Problem 1. The lowest mean energy at a fixed gap

Lecturer: Two electronic states cross at x = y = 0. Here x and y are nuclear displacements in the branching plane, the plane in which the degeneracy is lifted, and energies are measured from the crossing. Our premise is a real two-state Hamiltonian that is linear in the displacements:

H₁₁ = s_x x + s_y y + g x,
H₂₂ = s_x x + s_y y − g x,
H₁₂ = H₂₁ = h y.

The constants g > 0 and h > 0 open the gap, and the constants s_x and s_y tilt both surfaces together. All four are energies per length. Find the two energies, and then the lowest mean energy among the geometries that have a given gap D.

Student: A polyatomic molecule has more than two internal coordinates. What entitles you to drop the others?

Lecturer: A second premise. The other coordinates add one common function, independent of x and y, to H₁₁ and H₂₂, and they leave the four constants unchanged. That function does not affect the gap, so it can be minimised separately. We suppose that it has a minimum and hold those coordinates there.

Solution

Student: Then the eigenvalues are E± = E_avg ± D/2, with

E_avg = s_x x + s_y y,   D = 2√(g²x² + h²y²).   (1)

The gap grows linearly along each ray from the origin, so the surfaces form a double cone with its apex at the crossing. But the curves of constant D are ellipses. How do I find the lowest point on one?

Lecturer: Turn them into circles. Put u = 2gx = D cos θ and v = 2hy = D sin θ, so that D is the radius in the (u, v) plane. Then

E_avg = (D/2)[(s_x/g) cos θ + (s_y/h) sin θ] = kD cos(θ − θ₀),   (2)

where the dimensionless tilt is

k = ½√[(s_x/g)² + (s_y/h)²],   (3)

and cos θ₀ = s_x/(2kg), sin θ₀ = s_y/(2kh). We take k > 0 unless we say otherwise. At fixed D the lowest mean energy is −kD. It is reached on the ray θ = θ₀ + π, which we call the downhill ray, at

x = −s_x D/(4kg²),   y = −s_y D/(4kh²).   (4)

Problem 2. Peaked or sloped

Lecturer: Call the cone peaked if the upper surface rises in every direction from the apex, and sloped if it falls in some direction. Find the value of k that separates the two kinds.

Solution

Student: Why not k = 1, where the mean energy falls as fast as the gap opens?

Lecturer: Because the upper state lies half a gap above the mean. Equation (2) gives

E± = D[k cos(θ − θ₀) ± ½].   (5)

The smallest slope of E₊ with respect to D is ½ − k, on the downhill ray.

Student: So the cone is peaked for k < ½ and sloped for k > ½. At k = ½ the upper surface is level along the downhill ray.

Problem 3. The minimum of the penalty function

Lecturer: To search for the crossing, we minimise the mean energy plus a penalty on the gap:

F = E_avg + sD²/(D + a).   (6)

The weight s > 0 is a pure number, distinct from the tilts s_x and s_y, and the smoothing parameter a > 0 is an energy. Find the gap at the minimum of F for s > k.

Student: On a peaked cone the apex is the lowest point of the upper surface, and the penalty vanishes there. How could the minimum be anywhere else?

Solution

Lecturer: F contains E_avg, which falls along the downhill ray whether the cone is peaked or sloped. The penalty does not depend on θ, so Problem 1 does the angular minimisation and leaves

f(D) = −kD + sD²/(D + a),   D ≥ 0.

Write D²/(D + a) = D − a + a²/(D + a) and differentiate:

f′(D) = −k + s[1 − a²/(D + a)²],
f″(D) = 2sa²/(D + a)³ > 0.   (7)

Student: Then f′(0) = −k, which is negative. Near the apex the gain in mean energy is linear in D, while the penalty starts as sD²/a. A small enough step downhill therefore lowers F.

Lecturer: And since f″ is positive, f′ rises steadily from −k towards s − k. For s > k it has a single zero, which is the global minimum. Setting f′ = 0 gives

a²/(D + a)² = 1 − k/s.

We take the positive root, because D + a is positive, and obtain the residual gap

D_res = a[(1 − k/s)^(−1/2) − 1].   (8)

Substitution into f gives the minimum value

F_min = −a[√s − √(s − k)]²,

which lies below the value F = 0 at the apex.

Student: Couldn't a tighter convergence threshold remove that gap?

Lecturer: No. Equation (8) describes the minimum itself, so a search that converges to the minimum converges to this gap. The gap vanishes for an untilted cone, k = 0, where F reduces to the penalty and is smallest at the apex.

Problem 4. A weight that is too small

Lecturer: Decide whether F has a minimum for s ≤ k.

Student: The penalty grows without limit. Doesn't it have to stop the descent somewhere?

Solution

Lecturer: At large D it grows linearly, and so it competes with −kD on equal terms. Rearrange f as

f(D) = (s − k)D − saD/(D + a).   (9)

The last term, sign included, lies between −sa and 0. For s < k the first term tends to −∞, so F is unbounded below.

Student: At s = k the first term is absent and f stays above −ka. That case is bounded.

Lecturer: It is bounded, but f = −kaD/(D + a) decreases towards −ka without reaching it. So for k > 0 a minimum at finite displacement exists if s > k and does not exist if s ≤ k.

Student: You have used the linear Hamiltonian out to infinite displacement. What survives if I grant it just in a region around the apex?

Lecturer: F has no stationary point in that region. Off the rays θ₀ and θ₀ + π its angular derivative is nonzero. On the ray θ₀ both terms of F rise with D. On the downhill ray, apex included, f′ is negative for s ≤ k.

Student: Then there are two separate comparisons. Comparing k with ½ classifies the cone, and comparing k with s decides whether the search has a minimum to find. Any s ≥ ½ suffices for a peaked cone, while a sloped cone needs s > k > ½.

Problem 5. Large weights and a target gap

Lecturer: Find the leading behaviour of D_res for s ≫ k, bound the error of that estimate, and find the weight needed to reach a target gap D_t > 0.

Solution

Student: With q = k/s < 1, the binomial series turns (8) into D_res = a(q/2 + 3q²/8 + …). The leading term is

D_res ≈ ak/(2s).   (10)

But a leading term doesn't tell me how far off I am at a finite weight.

Lecturer: Put r = √(1 − q), so that 0 < r < 1. Since (1 − r)(1 + r) = q, equation (8) becomes

D_res = a(1 − r)/r = aq/(r + r²).

The denominator lies between 2r² and 2, and therefore

ak/(2s) < D_res < ak/[2(s − k)].   (11)

The lower bound divided by the upper bound is 1 − k/s. So the estimate (10) falls short of D_res by a fraction smaller than k/s.

Student: For the target I solve f′(D_t) = 0 for the weight:

s_t = k(D_t + a)²/[D_t(D_t + 2a)].   (12)

The gap (8) decreases as s increases, so any s ≥ s_t gives D_res ≤ D_t. No finite weight closes the gap when k and a are positive.

Problem 6. What a small gap costs

Student: The residual gap is proportional to a. Why not set a = 0 and be done with it?

Lecturer: Make that the next problem. Examine F at a = 0, find its curvatures at the minimum for a > 0, and find the two energies there. Keep s > k.

Solution

Student: At a = 0 I get F = D[s + k cos(θ − θ₀)], which is positive away from the apex. The minimum is the crossing itself, as I wanted.

Lecturer: Now pass through the apex along the line in the direction θ₀. The slope of F in the (u, v) plane jumps from k − s to k + s, so F has no gradient at its minimum. For a > 0 the penalty lies between 0 and s(u² + v²)/a, so it is differentiable at the apex, with zero gradient.

Student: Then I keep a positive and make it very small.

Lecturer: Look at the curvatures at the minimum, in the (u, v) plane. The radial one follows from (7) and (8). The transverse one is (1/D)∂F/∂D + (1/D²)∂²F/∂θ², where the first term vanishes at the minimum and ∂²F/∂θ² = kD on the downhill ray. Hence

C_radial = (2s/a)(1 − k/s)^(3/2),   C_transverse = k/D_res.   (13)

Whether you shrink the gap by lowering a or by raising s, the transverse curvature grows in inverse proportion to it.

Student: For the energies I put the downhill ray into (5):

E₊ = (½ − k)D_res,   E₋ = −(½ + k)D_res.   (14)

On a peaked cone they lie on opposite sides of the crossing energy. On a sloped cone both lie below it. In either case their mean is too low by kD_res, and I can't correct that without knowing k.

Lecturer: The converged gap supplies k. The condition f′ = 0 reads

k = s[1 − a²/(D_res + a)²].   (15)

Within our premises, one converged minimisation thus classifies the cone and gives the crossing energy, which is the mean energy found plus kD_res.

Problem 7. A model of a peaked ethylene intersection

Lecturer: Represent an intersection in a molecule of the process gas ethylene by our linear model, with the assumed parameters g = 0.1, h = 0.05, s_x = 0.03 and s_y = 0.02, all in hartree/bohr. The results will belong to this model. Use a = 0.02 hartree and s = 3.5. Classify the cone, find the residual gap, the position of the minimum and the two energies, and then find the weight for a target gap of 1 meV.

Solution

Student: The ratios are s_x/g = 0.30 and s_y/h = 0.40, so (3) gives k = 0.25. This is below ½, so the cone is peaked, and below s, so the minimum exists. Equation (8) gives

D_res = 7.55 × 10⁻⁴ hartree = 20.5 meV.

The estimate (10) gives 19.4 meV. It falls short by 5.4%, within the bound k/s = 7.1%.

Lecturer: By (4) the minimum lies at x = −0.00226 bohr and y = −0.00604 bohr. By (14) the energies there are E₊ = 5.14 meV and E₋ = −15.4 meV, on opposite sides of the crossing. Their mean lies 5.14 meV below it.

Student: That gap misses the target, although the cone is peaked. How much does the choice of weight change it?

Lecturer: Here is (11) for four other weights, in meV, with D_res in the middle:

s = 0.5:   136.1 < 225.4 < 272.1
s = 1:   68.03 < 84.19 < 90.70
s = 10:   6.803 < 6.933 < 6.977
s = 100:   0.6803 < 0.6816 < 0.6820

A weight of 0.2 is below k, and for it this peaked model has no minimum at all.

The residual gap climbs ever more steeply as the weight falls towards k, as you see in this logarithmic plot of D_res and its two bounds (11) against s, at fixed k = 0.25 and a = 0.02 hartree. The lower bound, which is the estimate (10), misses that divergence. At large weights the three curves merge and fall only as 1/s, so the gap reaches the target of 1 meV far beyond our weight of 3.5.

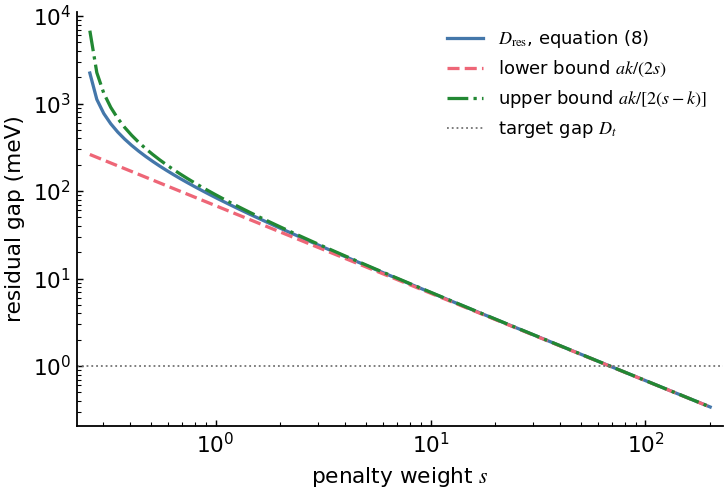

Student: For the target of 1 meV, equation (12) requires a weight of at least s_t = 68.2. By (13), moving from s = 3.5 to that weight multiplies the transverse curvature by 20.5. Do I have to accept that if the crossing energy is all I need?

Lecturer: No. Put the gap found at s = 3.5 into (15), and you recover k = 0.25. Adding kD_res = 5.14 meV to the mean energy found there gives the crossing energy of the model, although the two states at that geometry are still 20.5 meV apart.